# Trap-energy window of an n-type MOS capacitor

I want to know which interface states can follow a signal of angular frequency $\omega$ by exchanging electrons with the conduction band. The answer is an energy edge,

$$\Delta_\omega = kT\ln\frac{\sigma v_{th}N_C}{\omega},\qquad \sigma v_{th}N_C>\omega ,$$

measured downward from the conduction-band edge $E_C$ at the interface. States with $E_C-E_t<\Delta_\omega$ emit faster than $\omega$. Deeper states respond ever more weakly. The edge is smooth, so I also derive its shape.

## Premises and conventions

1. The surface electrons are non-degenerate. With $E_C$ taken at the interface, their density is $n_s=N_C\,e^{-(E_C-E_F)/kT}$.
2. Each trap sits at the interface and holds zero or one electron. It exchanges electrons with the conduction band alone; holes and tunnelling are left out of the model.
3. The equilibrium occupancy is $f_0=1/[1+e^{(E_t-E_F)/kT}]$. Any degeneracy factor is absorbed in $E_t$.
4. The capture cross-section $\sigma$ does not depend on electron speed, bias or temperature. The emission rate $e_n$ depends on the level and on $T$, not on $n_s$.
5. The conduction band has $M$ equivalent valleys with one isotropic mass $m$.
6. The free surface electrons follow the surface potential without delay. The delay studied here is therefore that of the traps.

The trap lies at the interface, so its level moves together with the local band edge. The depth $\Delta=E_C-E_t$ is thus the same at every bias, while $E_C-E_F$ changes.

## Capture coefficient and density of states

An empty trap captures at the rate $c\,n_s$, where $c$ is the thermal average of $\sigma v$. Since $\sigma$ is constant, $c=\sigma v_{th}$ with $v_{th}$ the mean speed. The Maxwell distribution gives

$$v_{th}=4\pi\left(\frac{m}{2\pi kT}\right)^{3/2}\int_0^\infty v^3e^{-mv^2/2kT}\,dv .$$

The integral equals $2(kT/m)^2$, and therefore

$$v_{th}=\sqrt{\frac{8kT}{\pi m}} .$$

For the effective density of states I integrate the parabolic density of states, spin included, against the Boltzmann factor:

$$N_C=\int_0^\infty\frac{M}{2\pi^2}\left(\frac{2m}{\hbar^2}\right)^{3/2}\sqrt{E}\,e^{-E/kT}\,dE .$$

Here $E$ is counted from $E_C$. Using $\int_0^\infty\sqrt{E}\,e^{-E/kT}dE=\tfrac12\sqrt\pi\,(kT)^{3/2}$ and $\hbar=h/2\pi$, I get

$$N_C=2M\left(\frac{2\pi mkT}{h^2}\right)^{3/2}.$$

## Emission rate from detailed balance

The occupancy $f$ obeys

$$\frac{df}{dt}=c\,n_s(1-f)-e_nf .$$

In equilibrium, capture and emission cancel for this level by detailed balance. Hence

$$e_n=c\,n_s\frac{1-f_0}{f_0}=cN_Ce^{-(E_C-E_F)/kT}\,e^{(E_t-E_F)/kT}.$$

The Fermi energy drops out:

$$e_n=\sigma v_{th}N_C\,e^{-\Delta/kT}=c\,n_1,\qquad n_1=N_Ce^{-\Delta/kT}.$$

By premise 4, this same $e_n$ holds while the signal drives the trap out of equilibrium.

## Linear response at a fixed bias

I add a small surface-potential signal $\mathrm{Re}[\psi_1e^{i\omega t}]$, positive for downward band bending, with $q|\psi_1|\ll kT$. To first order the electron density acquires the phasor $n_s\,q\psi_1/kT$, where $n_s$ now denotes the value at the bias point. Writing $f_1$ for the phasor of the occupancy, the rate equation becomes

$$i\omega f_1=c\,n_s(1-f_0)\frac{q\psi_1}{kT}-(c\,n_s+e_n)f_1 .$$

I scale with

$$x=\frac{n_s}{n_1},\qquad w=\frac{\omega}{e_n},\qquad f_0=\frac{x}{1+x}.$$

Dividing by $e_n$ and solving for $f_1$ gives

$$f_1=\frac{q\psi_1}{kT}A,\qquad A=\frac{x}{(1+x)(1+x+iw)} .$$

For $N_t$ traps per area the trapped charge is $-qN_tf$. The trap capacitance per area is therefore the real part of $q^2N_tA/kT$, with

$$\mathrm{Re}\,A=\frac{x}{(1+x)^2+w^2}.$$

The imaginary part describes the loss:

$$\mathrm{Im}\,A=-\frac{xw}{(1+x)\left[(1+x)^2+w^2\right]}.$$

The relaxation rate in this result is $c\,n_s+e_n$, not $e_n$ alone. A deep trap can therefore relax quickly when $n_s$ is large. That does not make it respond: $\mathrm{Re}\,A<x/(1+x)^2<1/x$, so the response tends to zero as $x\to\infty$, where $f_0\to1$. A fair test of a level must consider the relaxation rate and the occupancy together, at the bias that suits the level best.

## The best bias for each level

I keep $w$ fixed and sweep the bias, which sweeps $x$ from small to large values. The surface amplitude $\psi_1$ is held constant. Differentiation gives

$$\frac{\partial\,\mathrm{Re}\,A}{\partial x}=\frac{1+w^2-x^2}{\left[(1+x)^2+w^2\right]^2}.$$

The derivative is positive below $x=\sqrt{1+w^2}$ and negative above it, so this point is the maximum. With $s=\sqrt{1+w^2}$ the denominator of $\mathrm{Re}\,A$ becomes $(1+s)^2+s^2-1=2s(1+s)$, and

$$(\mathrm{Re}\,A)_{max}=\frac{1}{2\left(1+\sqrt{1+w^2}\right)} .$$

For $w\to0$ this tends to $1/4$, the quasi-static peak. I define the relative peak response $\rho$ as the ratio of the two:

$$\rho=\frac{2}{1+\sqrt{1+(\omega/e_n)^2}} .$$

Two bounds show what happens on either side of $e_n=\omega$. First,

$$1-\rho=\frac{s-1}{s+1}=\frac{w^2}{(1+s)^2}\le\frac{w^2}{4},$$

so a fast emitter approaches its full quasi-static response. Second, $1+s>w$ gives

$$\rho<\frac{2e_n}{\omega},$$

so the capacitive response of a slow emitter vanishes at every bias. The loss vanishes as well, because

$$|A|=\frac{x}{1+x}\,\frac{1}{\sqrt{(1+x)^2+w^2}}<\frac1w=\frac{e_n}{\omega}.$$

## The energy edge and its width

I place the edge where $e_n=\omega$. Taking the logarithm of $\sigma v_{th}N_Ce^{-\Delta/kT}=\omega$ yields

$$\boxed{\Delta_\omega=kT\ln\frac{\sigma v_{th}N_C}{\omega}}$$

and the inequality $e_n>\omega$ is equivalent to $E_C-E_t<\Delta_\omega$. Since $w=e^{(\Delta-\Delta_\omega)/kT}$, the relative peak response as a function of depth is

$$\rho(\Delta)=\frac{2}{1+\sqrt{1+e^{2(\Delta-\Delta_\omega)/kT}}} .$$

At the edge itself $\rho=2/(1+\sqrt2)$, which is 0.828. The edge is thus a convention for locating a smooth transition. To find any other level of response I solve for $w$:

$$w=\frac{2\sqrt{1-\rho}}{\rho}.$$

Half response, $\rho=1/2$, occurs at $w=2\sqrt2$, or

$$\Delta_{1/2}=\Delta_\omega+\tfrac32kT\ln2 .$$

Between $\rho=9/10$ and $\rho=1/10$ the value of $w$ grows by the factor $3^3$. The transition between these two levels therefore has the width $3kT\ln3$, whatever the frequency and cross-section.

## Freezing at any signal amplitude

The bounds above used a small signal. A separate argument covers a periodic signal of any amplitude, provided that $f$ has reached its periodic steady state. Because $0\le f\le1$, the capture term in the rate equation is not negative, and

$$\frac{d}{dt}\left(fe^{e_nt}\right)=c\,n_s(1-f)e^{e_nt}\ge0 .$$

Starting from a maximum $f_{max}$, the occupancy reaches its minimum $f_{min}$ within one period $2\pi/\omega$. Hence $f_{min}\ge f_{max}e^{-2\pi e_n/\omega}$, and the swing obeys

$$f_{max}-f_{min}\le1-e^{-2\pi e_n/\omega}.$$

A strong accumulation pulse can fill a deep trap quickly, but the trap must empty again before it can repeat the cycle. Emission sets that limit. For $e_n\ll\omega$ the bound tends to $2\pi e_n/\omega$, so the level is frozen in the sense that its swing tends to zero.

## A continuous distribution of levels

I next check that the same edge governs a continuum. As an idealisation, let the density $D$ of states per area and energy be uniform over the whole energy axis, with one $\sigma$ for all levels. At a fixed bias I rewrite the single-level response with $c\,n_s+e_n=c\,n_s/f_0$:

$$A=\frac{f_0(1-f_0)}{1+iyf_0},\qquad y=\frac{\omega}{c\,n_s}.$$

Because $df_0=-f_0(1-f_0)\,dE_t/kT$, the energy integral becomes an integral over occupancy. The capacitance per area is

$$C=q^2D\,\mathrm{Re}\int_0^1\frac{df_0}{1+iyf_0}=q^2D\,\frac{\arctan y}{y}.$$

Inserting $n_s$ gives $y=e^{(E_C-E_F-\Delta_\omega)/kT}$. When the Fermi level stands at the depth $\Delta_\omega$, $y=1$ and the capacitance is $\pi/4$ of its low-frequency value $q^2D$. For a deeper Fermi level it is below $\pi/(2y)$ of that value and decays exponentially with depth. The position of the Fermi level thus meets the same edge as a single trap level.

## Frequency and temperature as controls

At fixed temperature, two frequencies $\omega_1<\omega_2$ have edges separated by

$$\Delta_{\omega_1}-\Delta_{\omega_2}=kT\ln\frac{\omega_2}{\omega_1}.$$

The cross-section cancels from this difference. It does not cancel from the absolute position of either edge.

For the temperature dependence I use $v_{th}\propto T^{1/2}$ and $N_C\propto T^{3/2}$. With constant $\sigma$, $m$ and $M$, the prefactor is $\sigma v_{th}N_C=BT^2$, where $B$ is independent of $T$. Then

$$\frac{d\Delta_\omega}{dT}=k\left[\ln\frac{\sigma v_{th}N_C}{\omega}+2\right].$$

This is positive whenever $\sigma v_{th}N_C>\omega$. Cooling at fixed frequency therefore moves the edge toward the conduction band, and states that followed the signal before can drop out of the window.

## Numerical illustration

I take a model n-type capacitor of the 6H-SiC kind at 100 K with a signal frequency of 100 kHz. The model has an assumed isotropic mass of 0.5 electron masses, an assumed valley number $M=$ 3, and an assumed cross-section of 10⁻¹⁵ cm². The results below belong to this model.

The intermediate values are:

- angular frequency: $\omega=$ 6.28 × 10⁵ s⁻¹
- thermal energy: $kT=$ 8.62 meV
- mean speed: $v_{th}=$ 8.79 × 10⁶ cm/s
- effective density of states: $N_C=$ 5.12 × 10¹⁸ cm⁻³
- emission prefactor: $\sigma v_{th}N_C=$ 4.50 × 10¹⁰ s⁻¹

The edge follows as

$$\Delta_\omega=kT\ln\frac{\sigma v_{th}N_C}{\omega},$$

which gives **96.3 meV** below $E_C$. Half response lies at 105 meV, and the transition from nine tenths to one tenth is 28.4 meV wide.

To see the edge at work I evaluate four assumed trap depths. The last column is the bound on the occupancy swing at any signal amplitude.

| $E_C-E_t$ (meV) | $e_n/\omega$ | $\rho$ | Bound on swing |
|---:|---:|---:|---:|
| 80 | 6.66 | 0.994 | 1 |
| 100 | 0.654 | 0.707 | 0.984 |
| 120 | 0.0642 | 0.120 | 0.332 |
| 150 | 0.00197 | 0.00394 | 0.0123 |

The first level lies inside the window and the other three lie beyond the edge. The second still gives more than half of its quasi-static peak, as the smooth transition requires. The fourth gives less than one hundredth.

The relative peak response falls smoothly from nearly one to nearly zero around the edge, and a higher frequency shifts the whole step toward the conduction band without changing its shape. The curves show $\rho$ against trap depth at 1 kHz, 100 kHz and 10 MHz, with the temperature held at 100 K and the mass, valley number and cross-section of the model unchanged. The vertical line marks $\Delta_\omega$ for the middle frequency.

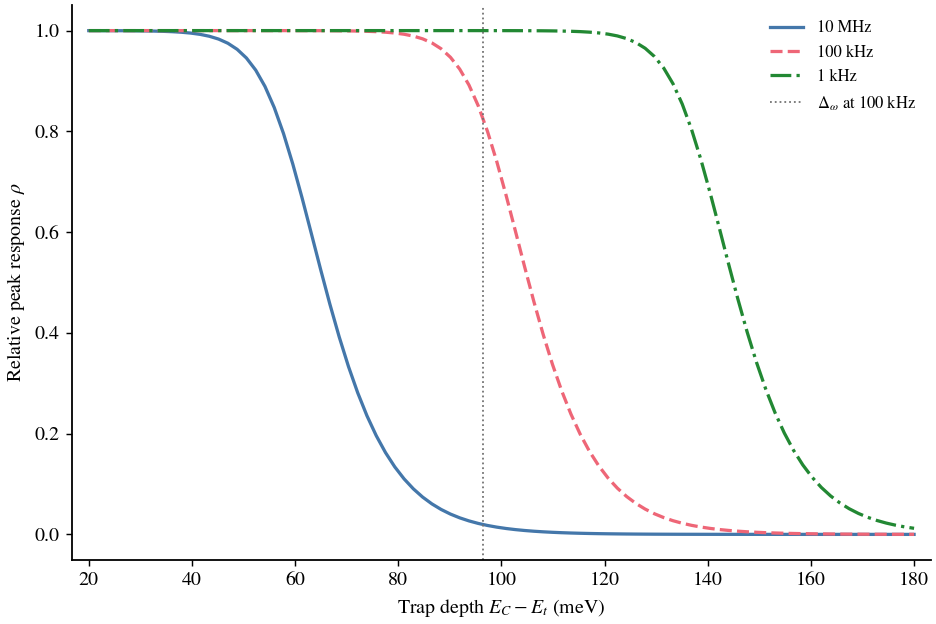

I also check the non-degenerate premise. The best bias has $n_s=n_1\sqrt{1+w^2}=\sqrt{n_1^2+(\omega/c)^2}$, which decreases with depth because $n_1$ does. The shallowest level in the table therefore needs the largest density, 4.81 × 10¹⁴ cm⁻³. This is less than one thousandth of $N_C$, so the Boltzmann form of $n_s$ is consistent with the calculation.

Finally, a tenfold larger cross-section would move the edge deeper by $kT\ln10$, or 19.8 meV. A tenfold higher frequency would move it toward the band by the same amount. At the stated temperature the local slope $d\Delta_\omega/dT$ is 1.14 meV/K.